# Set time of a closing gap with exponential field acceleration

A filament that stops short of an electrode leaves an insulating gap of length $g$. Under a constant voltage $V$ the gap shrinks, the field in it rises, and the rise speeds up the shrinking. For the rate law

$$\frac{dg}{dt}=-w\,e^{bV/g}$$

with constant $w$ and $b$, closure from an initial gap $g_0$ takes the time

$$t_{\rm set}=\frac{g_0}{w}\,E_2(u),\qquad u=\frac{bV}{g_0},$$

where $E_2$ is the generalised exponential integral of order two,

$$E_2(u)=\int_1^\infty \frac{e^{-ux}}{x^2}\,dx ,\qquad u>0 .$$

For large $u$ this becomes $t_{\rm set}\simeq g_0e^{-u}/[w(u+2)]$. The sections below derive the rate law from a hopping model, then the set time, its large-$u$ form with an error bound, the division of the time along the path, and the dependence on voltage, gap and temperature.

## Premises and conventions

1. The gap is described by one continuous length $g(t)$, with $g(0)=g_0>0$. Closure means $g\to0$.
2. The full voltage $V$ falls across the gap and stays constant until closure. The field is uniform, with magnitude $F=V/g$. The sign convention is $V>0$ for the polarity that closes the gap.
3. The gap is isothermal: its temperature $T$ is constant during the process.
4. The filament tip advances by thermally activated hops of a defect with charge $ze$, where $e>0$ is the elementary charge. Each forward hop moves the tip by a length $a$. The barrier at zero field is $E_a$, its top lies midway between the two sites, and the attempt frequency is $\nu$.
5. Hops against the field are left out of the rate law. Their effect is bounded in a later section.

## From hops to the rate law

Between the starting site and the barrier top the defect moves a distance $a/2$ along the force $zeF$. The field therefore lowers the forward barrier by $zeaF/2$, and the forward hop rate is

$$\nu\exp\!\left(-\frac{E_a-zeaF/2}{k_BT}\right).$$

Each forward hop shortens the gap by $a$. The mean speed of closure is $a$ times this rate. With $F=V/g$,

$$\frac{dg}{dt}=-a\nu\,e^{-E_a/k_BT}\exp\!\left(\frac{zeaV}{2k_BT\,g}\right).$$

This is the rate law stated at the top, with

$$w=a\nu\,e^{-E_a/k_BT},\qquad b=\frac{zea}{2k_BT}.$$

The constant $w$ is a speed, and $b$ is a length per voltage, so $bV/g$ is a pure number. Both are constant because $T$ is constant. The derivation of the set time uses the hopping model through these two constants alone.

## Separation of variables

For $g>0$ the right-hand side of the rate law is strictly negative. The gap therefore decreases monotonically, and time can be written as a function of $g$:

$$\frac{dt}{dg}=-\frac1w\,e^{-bV/g}.$$

Let $\tau(g)$ be the time still needed for closure when the gap has length $g$. Integrating from $g$ down to zero and reversing the limits gives

$$\tau(g)=\frac1w\int_0^{g}e^{-bV/g'}\,dg'.$$

The integrand lies between 0 and 1 and tends to 0 as $g'\to0$. The integral is finite, so the gap closes in a finite time.

Substitute $x=g/g'$. Then $g'=g/x$ and $dg'=-g\,dx/x^2$. The limit $g'=g$ becomes $x=1$, and $g'\to0$ becomes $x\to\infty$. The minus sign reverses the limits:

$$\tau(g)=\frac{g}{w}\int_1^\infty\frac{e^{-(bV/g)x}}{x^2}\,dx=\frac gw\,E_2\!\left(\frac{bV}{g}\right).$$

At $g=g_0$ this is the set time,

$$t_{\rm set}=\tau(g_0)=\frac{g_0}{w}E_2(u).$$

The same function gives the whole trajectory in implicit form: the gap has length $g$ at the time

$$t=\tau(g_0)-\tau(g)=\frac1w\left[g_0E_2\!\left(\frac{bV}{g_0}\right)-gE_2\!\left(\frac{bV}{g}\right)\right].$$

## Large-u form with an error bound

**Lower bound.** Write the integrand of $E_2$ as $e^{-ux-2\ln x}$. Since $\ln x\le x-1$,

$$E_2(u)>\int_1^\infty e^{-ux-2(x-1)}\,dx=\frac{e^{-u}}{u+2}.$$

The 2 in the denominator thus comes from the slope of $2\ln x$ at $x=1$, which is the initial gap.

**Size of the remainder.** Consider the function

$$f(x)=\frac{e^{-ux}}{x(ux+2)}.$$

Its logarithmic derivative is $-u-1/x-u/(ux+2)$. With $y=ux$,

$$f'(x)=-\frac{e^{-y}}{x^2(y+2)}\left[y+1+\frac{y}{y+2}\right]
=-\frac{e^{-y}}{x^2}\,\frac{y^2+4y+2}{(y+2)^2}.$$

The numerator equals $(y+2)^2-2$, so

$$f'(x)=-\frac{e^{-ux}}{x^2}\left[1-\frac{2}{(ux+2)^2}\right].$$

Integrate from 1 to infinity. Since $f(\infty)=0$ and $f(1)=e^{-u}/(u+2)$,

$$E_2(u)-\frac{e^{-u}}{u+2}=\int_1^\infty\frac{e^{-ux}}{x^2}\,\frac{2}{(ux+2)^2}\,dx .$$

For $x>1$ the last factor is positive and smaller than $2/(u+2)^2$. The remainder therefore lies between 0 and $2E_2(u)/(u+2)^2$, which gives

$$\left[1-\frac{2}{(u+2)^2}\right]E_2(u)<\frac{e^{-u}}{u+2}<E_2(u),\qquad u>0.$$

Multiplication by $g_0/w$ turns this into a statement about the set time. The form

$$t_{\rm set}\simeq\frac{g_0\,e^{-u}}{w\,(u+2)}$$

lies below the set time, by a relative amount smaller than $2/(u+2)^2$. This amount tends to zero as $u\to\infty$.

**Reading the factor.** At the initial speed $we^{u}$, held constant, the tip would need $g_0e^{-u}/w$ to cross the gap. The acceleration shortens this by a factor close to $u+2$ when $u$ is large. The set time is then nearly the time to travel $g_0/(u+2)$ at the initial speed.

## Where the time is spent

When the gap has shrunk to $\lambda g_0$, with $0<\lambda<1$, the fraction of the set time still to come is

$$\rho(\lambda)=\frac{\tau(\lambda g_0)}{\tau(g_0)}=\frac{\lambda E_2(u/\lambda)}{E_2(u)}.$$

To bound it, return to the integral in the variable $x=g_0/g'$, where the remaining path runs from $x=1/\lambda$ to infinity. Shift the variable by $x=y+1/\lambda-1$:

$$\lambda E_2(u/\lambda)=\int_{1/\lambda}^\infty\frac{e^{-ux}}{x^2}dx
=e^{-u(1/\lambda-1)}\int_1^\infty\frac{e^{-uy}}{(y+1/\lambda-1)^2}\,dy .$$

The shifted denominator is larger than $y^2$, so the last integral is smaller than $E_2(u)$. Hence

$$\rho(\lambda)<e^{-u(1/\lambda-1)}.$$

For any fixed $\lambda<1$ this vanishes exponentially as $u\to\infty$. At half the initial gap, $\lambda=1/2$, the fraction of time left is below $e^{-u}$.

The bound can also be solved for the gap. Let $\lambda_\epsilon$ be the relative gap at which a fraction $\epsilon$ of the time remains. It is unique because $\tau(g)$ increases with $g$. From $\epsilon<e^{-u(1/\lambda_\epsilon-1)}$ follows $1/\lambda_\epsilon-1<\ln(1/\epsilon)/u$, or

$$\lambda_\epsilon>\frac{u}{u+\ln(1/\epsilon)} .$$

As $u$ grows, the right-hand side tends to 1 for every fixed $\epsilon$. Any chosen share of the set time below one is then spent arbitrarily close to the initial gap. This is the precise sense in which the start of the path controls the set time.

## Dependence on gap and voltage

The integral for $\tau(g_0)$ has $g_0$ as its upper limit, so

$$\frac{\partial t_{\rm set}}{\partial g_0}=\frac{e^{-u}}{w}.$$

Multiplying $g_0$ and $V$ by the same factor leaves $u$ unchanged and multiplies $t_{\rm set}$ by that factor. The set time is therefore homogeneous of degree one in $(g_0,V)$, and Euler's theorem for homogeneous functions gives

$$g_0\frac{\partial t_{\rm set}}{\partial g_0}+V\frac{\partial t_{\rm set}}{\partial V}=t_{\rm set}.$$

Divide by $t_{\rm set}$ and insert the first derivative. With

$$S=\frac{e^{-u}}{E_2(u)}-1,$$

the two logarithmic slopes are

$$\frac{\partial\ln t_{\rm set}}{\partial\ln V}=-S,\qquad
\frac{\partial\ln t_{\rm set}}{\partial\ln g_0}=S+1 .$$

The bounds on $E_2$ give bounds on $S$. Dividing them by $E_2(u)$ and multiplying by $u+2$ yields

$$u+1-\frac{2}{u+2}<S<u+1 .$$

A small relative increase of the voltage thus shortens the set time by nearly $u+1$ times that relative amount when $u$ is large. The same relative increase of the initial gap lengthens it by nearly $u+2$ times the amount.

## Dependence on temperature

Compare separate isothermal runs at different $T$, with $g_0$, $V$, $a$, $z$, $\nu$ and $E_a$ held fixed. Then

$$\ln t_{\rm set}=\ln\frac{g_0}{a\nu}+\frac{E_a}{k_BT}+\ln E_2(u),\qquad u=\frac{zeaV}{2g_0k_BT}.$$

At fixed $g_0$ and $T$ the argument $u$ is proportional to $V$, so the voltage slope also states that $d\ln E_2/d\ln u=-S$. Since $u$ is proportional to $1/(k_BT)$, the apparent activation energy is

$$E_{\rm app}=\frac{\partial\ln t_{\rm set}}{\partial(1/k_BT)}=E_a-S\,k_BT .$$

With $S$ close to $u+1$ this is nearly $E_a-zeaV/(2g_0)-k_BT$. The first two terms are the field-lowered barrier at the initial gap. The third comes from the factor $1/(u+2)$.

## Two checks on the premises

**Hops against the field.** The field raises the barrier for a backward hop by $zeaF/2$. If each backward hop lengthens the gap by $a$, the net law is

$$\frac{dg}{dt}=-w\left(e^{bV/g}-e^{-bV/g}\right).$$

With $s=g/g_0$, separation gives

$$t_{\rm net}=\frac{g_0}{w}\int_0^1\frac{e^{-u/s}}{1-e^{-2u/s}}\,ds .$$

On the path $s\le1$, so $0<e^{-2u/s}\le e^{-2u}$. It follows that

$$t_{\rm set}<t_{\rm net}<\frac{t_{\rm set}}{1-e^{-2u}} .$$

The relative change is below $1/(e^{2u}-1)$.

**The last part of the gap.** The forward barrier $E_a-zeaV/(2g)$ reaches zero at

$$g_c=\frac{zeaV}{2E_a}.$$

Here $bV/g_c=E_a/k_BT$, and the speed equals $we^{E_a/k_BT}=a\nu$. For $g<g_c$ the formula would continue to speeds above $a\nu$. Suppose instead that the speed stays at $a\nu$ from $g_c$ to closure, with $g_c<g_0$. The last part then takes $g_c/(a\nu)$ in place of $\tau(g_c)$. The lower speed makes the total longer, by less than $g_c/(a\nu)$.

## Numerical illustration: a model Ta₂O₅ cell

Take a model cell with a Ta₂O₅ gap of 2 nm, a voltage of 1.5 V and a temperature of 300 K. The hopping parameters are assumed: charge number $z=$ 2, hop length $a=$ 0.3 nm, barrier $E_a=$ 0.8 eV and attempt frequency $\nu=$ 10¹³ s⁻¹. The results below belong to this model.

**Rate constants.** The formulas for $w$ and $b$ give

- $w=$ 0.109 nm/s
- $b=$ 11.6 nm/V
- $u=bV/g_0=$ 8.70

The initial field is 0.750 V/nm.

**Set time.** With $E_2(u)=$ 1.58 × 10⁻⁵,

$t_{\rm set}=(g_0/w)E_2(u)=$ 0.289 ms.

The large-$u$ form gives 0.284 ms. It is low by 1.52 percent, within the derived bound of 1.75 percent. A tip held at its initial speed would need 3.04 ms.

How strongly does the voltage shorten the set time, and how much of this is due to the acceleration along the path? The closure time is plotted against $V$ for the model cell, with the initial gap fixed at 2 nm, the temperature at 300 K and the hopping parameters unchanged. The set time falls by orders of magnitude, the large-$u$ form follows it closely from below, and the curve for constant initial speed lies above both by a factor that grows with voltage.

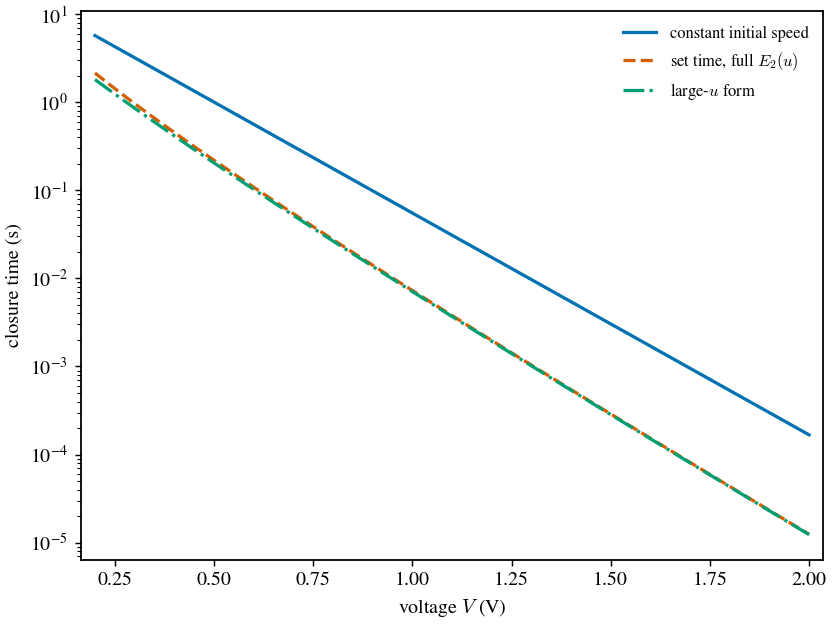

**Course of the closure.** Solving $\rho(\lambda)=\epsilon$ gives the gap at two stages:

| Share of set time elapsed | Gap (nm) | Derived lower bound on gap (nm) |
|---|---|---|
| one half | 1.88 | 1.85 |
| nine tenths | 1.64 | 1.58 |

When the gap has shrunk to half its initial length, the fraction of the set time still to come is 4.53 × 10⁻⁵.

**Sensitivity.** The voltage slope is $S=$ 9.54. At the stated voltage, $\log_{10}t_{\rm set}$ falls at a rate of 2.76 decades per volt. The apparent activation energy is 0.553 eV, compared with the assumed barrier of 0.8 eV.

**Premises in this case.** Backward hops lengthen the set time by a relative amount below 2.76 × 10⁻⁸. The forward barrier vanishes at $g_c=$ 0.562 nm. Holding the speed at $a\nu$ below that gap adds less than 1.88 × 10⁻¹³ s, which is less than one millionth of the set time. For the assumed parameters, the model cell therefore closes in 0.289 ms, and half of that time passes before the gap has shrunk to 1.88 nm.